# The Phillips–Kleinman pseudopotential and its energy dependence

## 1. Premises and conventions

Hartree atomic units are used, with energies in $E_\mathrm{h}$ and lengths in $a_0$. Spin is omitted. All states are normalisable and have finite kinetic energy.

1. One electron moves under a fixed Hermitian Hamiltonian $H=T+V$, where $T=-\tfrac12\nabla^2$ and $V(\mathbf r)$ is real, local and independent of energy.
2. A finite set of $N\ge1$ orthonormal eigenstates of this same $H$ is designated the core: $H|c\rangle=E_c|c\rangle$, with $\psi_c(\mathbf r)=\langle\mathbf r|c\rangle$.
3. The valence state $\psi_v$ is a normalised eigenstate, $H\psi_v=E_v\psi_v$, with $E_v>E_c$ for every $c$.

The symbol $E$ denotes a free real parameter, and $E_v$ the valence eigenvalue.

Letting $H$ act to the right and to the left in $\langle c|H|\psi_v\rangle$ gives $(E_v-E_c)\langle c|\psi_v\rangle=0$. By premise 3, therefore, $\langle c|\psi_v\rangle=0$. Define

$$P=\sum_c|c\rangle\langle c|,\qquad Q=1-P .$$

Orthonormality gives $P^2=P$ and $PQ=0$, and premise 2 gives

$$HP=PH=\sum_cE_c|c\rangle\langle c| . \tag{1}$$

## 2. The pseudo-wave equation

**Step 1: add core states to the valence state.** For arbitrary complex numbers $a_c$, define the pseudo-wavefunction

$$\phi=\psi_v+\sum_c a_c\psi_c . \tag{2}$$

Projecting on $\langle c|$ and using the orthogonality just proved gives $a_c=\langle c|\phi\rangle$. Hence

$$\psi_v=\phi-\sum_c|c\rangle\langle c|\phi\rangle=Q\phi . \tag{3}$$

The operator $Q$ turns a plane wave $|\mathbf k\rangle$ into the orthogonalised plane wave $|\mathbf k\rangle-\sum_c|c\rangle\langle c|\mathbf k\rangle$. A plane-wave expansion of $\phi$ is thus an expansion of $\psi_v$ in orthogonalised plane waves with the same coefficients.

**Step 2: insert (3) in the Schrödinger equation.** Since $(H-E_v)|c\rangle=(E_c-E_v)|c\rangle$,

$$0=(H-E_v)\psi_v=(H-E_v)\phi+\sum_c(E_v-E_c)|c\rangle\langle c|\phi\rangle .$$

**Step 3: collect the core terms in one operator.** Define

$$W(E)=\sum_c(E-E_c)|c\rangle\langle c|=(E-H)P , \tag{4}$$

where the second form follows from (1). Step 2 then reads

$$\boxed{\,[T+V_\mathrm{PK}(E_v)]\,\phi=E_v\,\phi,\qquad V_\mathrm{PK}(E)=V+W(E)\,} \tag{5}$$

This is the Phillips–Kleinman equation. No condition was placed on the $a_c$, so it holds for every choice of them, with the eigenvalue $E_v$ of the original problem.

**Step 4: prove the converse.** From (4),

$$H+W(E)-E=(H-E)(1-P)=(H-E)Q . \tag{6}$$

Suppose that $[H+W(E)]\chi=E\chi$ for some function $\chi$. Then $(H-E)Q\chi=0$, which leaves two cases. If $Q\chi\ne0$, then $Q\chi$ is an eigenfunction of $H$ with eigenvalue $E$, orthogonal to the core. If $Q\chi=0$, then $\chi$ is a pure combination of core states; it solves the equation at every $E$ and is discarded. The solutions with $Q\chi\neq0$ therefore give the eigenvalues of $H$ outside the core space and no others.

## 3. Properties of the added term

### (a) It is repulsive

For any $\chi$, and for $E$ above all core levels,

$$\langle\chi|W(E)|\chi\rangle=\sum_c(E-E_c)\,|\langle c|\chi\rangle|^2\ge0 , \tag{7}$$

because each term is non-negative. Equality holds if and only if $P\chi=0$. By premise 3 this applies at $E=E_v$.

### (b) It is non-local

In the position representation,

$$(W\chi)(\mathbf r)=\int W(\mathbf r,\mathbf r';E)\,\chi(\mathbf r')\,d^3r',\qquad W(\mathbf r,\mathbf r';E)=\sum_c(E-E_c)\,\psi_c(\mathbf r)\,\psi_c^*(\mathbf r') .$$

For $E$ above the core levels, the range of $W$ has dimension $N$. Multiplication by a non-zero function $w(\mathbf r)$ has a range of infinite dimension, since functions confined to disjoint parts of the region where $w\ne0$ have linearly independent images. Hence $W$ is not a local potential.

Now let $V$ be spherical and let the core consist of complete shells, $\psi_c=u_{nl}(r)Y_{lm}/r$, with real $u_{nl}$ and $\int_0^\infty u_{nl}^2\,dr=1$. Orthonormality of the spherical harmonics gives

$$W(E)\,\frac{f(r)}{r}Y_{lm}=\frac{Y_{lm}}{r}\sum_{n\,\in\,\text{core}(l)}(E-E_{nl})\,u_{nl}(r)\int_0^\infty u_{nl}(r')f(r')\,dr' . \tag{8}$$

Each angular momentum is acted on by the core shells of the same $l$. In a channel with no core shell the sum is empty, so $W=0$ and $V_\mathrm{PK}=V$ there.

### (c) It lifts every core level to $E$

Applying (4) to a core state gives

$$[H+W(E)]\,|c\rangle=\big[E_c+(E-E_c)\big]|c\rangle=E\,|c\rangle . \tag{9}$$

An eigenstate of $H$ orthogonal to the core is annihilated by $W$ and keeps its eigenvalue. At $E=E_v$ the $N$ core states are therefore degenerate with $\psi_v$. Any combination of degenerate eigenstates is an eigenstate, which accounts for the freedom of the $a_c$ in (2).

### (d) Its energy derivative is the core projector

Neither $|c\rangle$ nor $E_c$ depends on $E$, so differentiating (4) gives

$$\boxed{\,\frac{dW}{dE}=P,\qquad W(E)=W(E_v)+(E-E_v)P\,} \tag{10}$$

**Consequence for the norm.** From (2), $\langle\phi|\phi\rangle=1+\sum_c|a_c|^2$ and $\langle\phi|P|\phi\rangle=\sum_c|a_c|^2$. Subtraction gives

$$\Big\langle\phi\Big|1-\frac{dW}{dE}\Big|\phi\Big\rangle=1=\langle\psi_v|\psi_v\rangle . \tag{11}$$

The excess norm of $\phi$ thus equals the expectation value of $dW/dE$. Define the core weight

$$p=\frac{\langle\phi|P|\phi\rangle}{\langle\phi|\phi\rangle}=\frac{\sum_c|a_c|^2}{1+\sum_c|a_c|^2},\qquad 0\le p<1 . \tag{12}$$

If $\phi$ is rescaled to unit norm, its valence part carries the weight $1-p$.

**Consequence of fixing the energy.** Let $W$ be evaluated at a reference energy $E_0$. Equations (5) and (10) give

$$[H+W(E_0)]\,\phi=E_v\phi+(E_0-E_v)P\phi .$$

For $p>0$ the vector $P\phi$ is non-zero and not proportional to $\phi$, so $\phi$ is an eigenfunction if and only if $E_0=E_v$. Its mean energy is

$$\varepsilon(E_0)=\frac{\langle\phi|H+W(E_0)|\phi\rangle}{\langle\phi|\phi\rangle}=E_v+p\,(E_0-E_v) . \tag{13}$$

The self-consistency condition $\varepsilon(E_0)=E_0$ becomes $(1-p)(E_0-E_v)=0$. Since $p<1$, its unique solution is $E_0=E_v$.

## 4. Cancellation of the potential

Take $V$ spherical, as in (8), and give $\phi$ the same $l$ and $m$ as $\psi_v$. Fix the remaining $a_c$ by minimising the mean kinetic energy

$$\bar T=\frac{\langle\phi|T|\phi\rangle}{\langle\phi|\phi\rangle} .$$

By the Rayleigh–Ritz principle, the minimum is the lowest eigenvalue of the matrix of $T$ in the basis formed by $\psi_v$ and the core states of that channel, provided that its eigenvector has a non-zero valence component. Scaling this component to 1 gives the $a_c$. The choice $a_c=0$ is admissible, so $\bar T\le\langle\psi_v|T|\psi_v\rangle$.

Setting $\partial\bar T/\partial a_c^*=0$ gives $\langle c|T|\phi\rangle=\bar T\langle c|\phi\rangle$. For core states of other channels both sides vanish by angular orthogonality. Hence $PT\phi=\bar T\,P\phi$, and (1) and (4) give

$$W(E_v)\phi=P(E_v-T-V)\phi=(E_v-\bar T)P\phi-PV\phi .$$

Adding $V\phi$ yields

$$V_\mathrm{PK}(E_v)\,\phi=(1-P)V\phi+(E_v-\bar T)\,P\phi . \tag{14}$$

The part of $V\phi$ that lies in the core space is cancelled and replaced by $(E_v-\bar T)P\phi$.

Projecting (5) on $\phi$ shows that $E_v-\bar T$ is the mean pseudopotential $\bar V_\mathrm{PK}=\langle\phi|V_\mathrm{PK}(E_v)|\phi\rangle/\langle\phi|\phi\rangle$. Since also $E_v=\langle\psi_v|T+V|\psi_v\rangle$,

$$\bar V_\mathrm{PK}-\langle\psi_v|V|\psi_v\rangle=\langle\psi_v|T|\psi_v\rangle-\bar T\ge0 . \tag{15}$$

The mean potential rises by the amount by which the kinetic energy falls. In a channel with no core shell there is no $a_c$ to vary, so $\phi=\psi_v$ and both sides of (15) vanish.

**Range of validity.** Equations (1)–(7) and (9)–(13) rest on premises 1–3. Equation (8) also requires a spherical potential and complete core shells, and (14) and (15) require in addition the minimising choice of the $a_c$.

## 5. Numerical illustration: 4s and 3d in a model copper atom

**Model.** Take $Z$ = 29, with 1s, 2s, 2p, 3s and 3p as the core and with 3d and 4s as valence states. Assume the screened potential

$$V(r)=-\frac1r\left[1+\frac{Z-1}{1+\eta\,(e^{r/d}-1)}\right],$$

with the assumed parameters $\eta$ = 2.4 and $d$ = 0.6 $a_0$. It tends to $-Z/r$ at small $r$ and to $-1/r$ at large $r$. All numbers below belong to this model.

The radial equation

$$-\tfrac12u''+\left[\frac{l(l+1)}{2r^2}+V(r)\right]u=E_{nl}\,u,\qquad u(0)=0,$$

is diagonalised in a basis of sinc functions on the 55 points $r_j=b\sinh(j\Delta)$, $j=1,2,\dots$, with $b$ = 0.001 $a_0$ and $\Delta$ = 0.2. Each $u_{nl}$ is taken positive near the origin.

The valence levels are $E_{4s}$ = −0.281 $E_\mathrm{h}$ and $E_{3d}$ = −0.242 $E_\mathrm{h}$. The highest core level is $E_{3p}$ = −2.69 $E_\mathrm{h}$, so premise 3 holds for both.

**The 4s state.** Three core shells have $l=0$. Their energies, their strengths in $W(E_{4s})$ and the coefficients from the $4\times4$ kinetic-energy matrix are:

| Core shell | $E_c$ ($E_\mathrm{h}$) | $E_{4s}-E_c$ ($E_\mathrm{h}$) | $a_c$ |
|---|---|---|---|
| 1s | −324 | 324 | −0.00991 |
| 2s | −37.7 | 37.4 | 0.0746 |
| 3s | −4.13 | 3.85 | −0.364 |

Diagonalising $H+W(E_{4s})$ in the s channel gives a fourfold lowest eigenvalue of −0.281 $E_\mathrm{h}$. The three core levels have joined the 4s level, as (9) requires.

**The 3d state.** No core shell has $l=2$. By (8), $W(E)$ vanishes in this channel at every $E$, and $\phi_{3d}=\psi_{3d}$.

**Comparison.** The mean values per unit norm, in $E_\mathrm{h}$, follow, with that of $W$ taken from (7):

| Function | $T$ | $V$ | $W$ | $V+W$ |
|---|---|---|---|---|
| $\psi_{4s}$ | 1.16 | −1.44 | 0 | −1.44 |
| $\phi_{4s}$ | 0.129 | −1.07 | 0.660 | −0.409 |
| $\phi_{3d}=\psi_{3d}$ | 7.56 | −7.80 | 0 | −7.80 |

In each row the mean values of $T$ and $V+W$ add up to the valence eigenvalue, to within rounding. For $\phi_{4s}$ the repulsion cancels 61.7 % of the mean attraction, and the kinetic energy is lower than that of $\psi_{4s}$ by a factor of 8.96. The 3d state feels the uncancelled potential, and its kinetic energy is 59 times that of $\phi_{4s}$.

The plot below follows the mean values for $\psi_{4s}+\lambda\sum_c a_c\psi_c$, with the tabulated $a_c$ and with $W$ evaluated at $E_{4s}$, as the core admixture grows from $\psi_{4s}$ at $\lambda=0$ through $\phi_{4s}$ at $\lambda=1$. The means of $T$ and $V+W$ add up to $E_{4s}$ = −0.281 $E_\mathrm{h}$ at every $\lambda$, because (5) holds for any choice of the coefficients. The net attraction is therefore weakest where the kinetic energy is least, at $\lambda=1$.

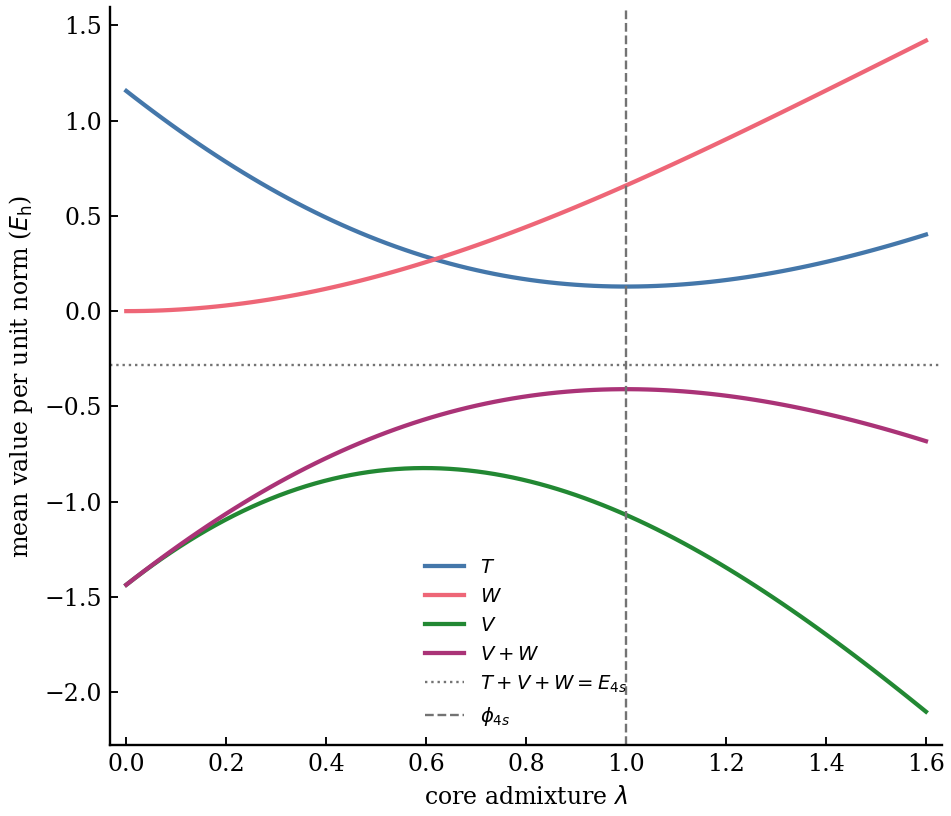

**Energy dependence.** Equation (12) gives $p$ = 0.122 for $\phi_{4s}$ and $p=0$ for $\phi_{3d}$. By (13), evaluating $W$ at a reference energy 0.1 $E_\mathrm{h}$ above the respective valence level raises the mean energy of $\phi_{4s}$ by 0.0122 $E_\mathrm{h}$ and leaves that of $\phi_{3d}$ unchanged.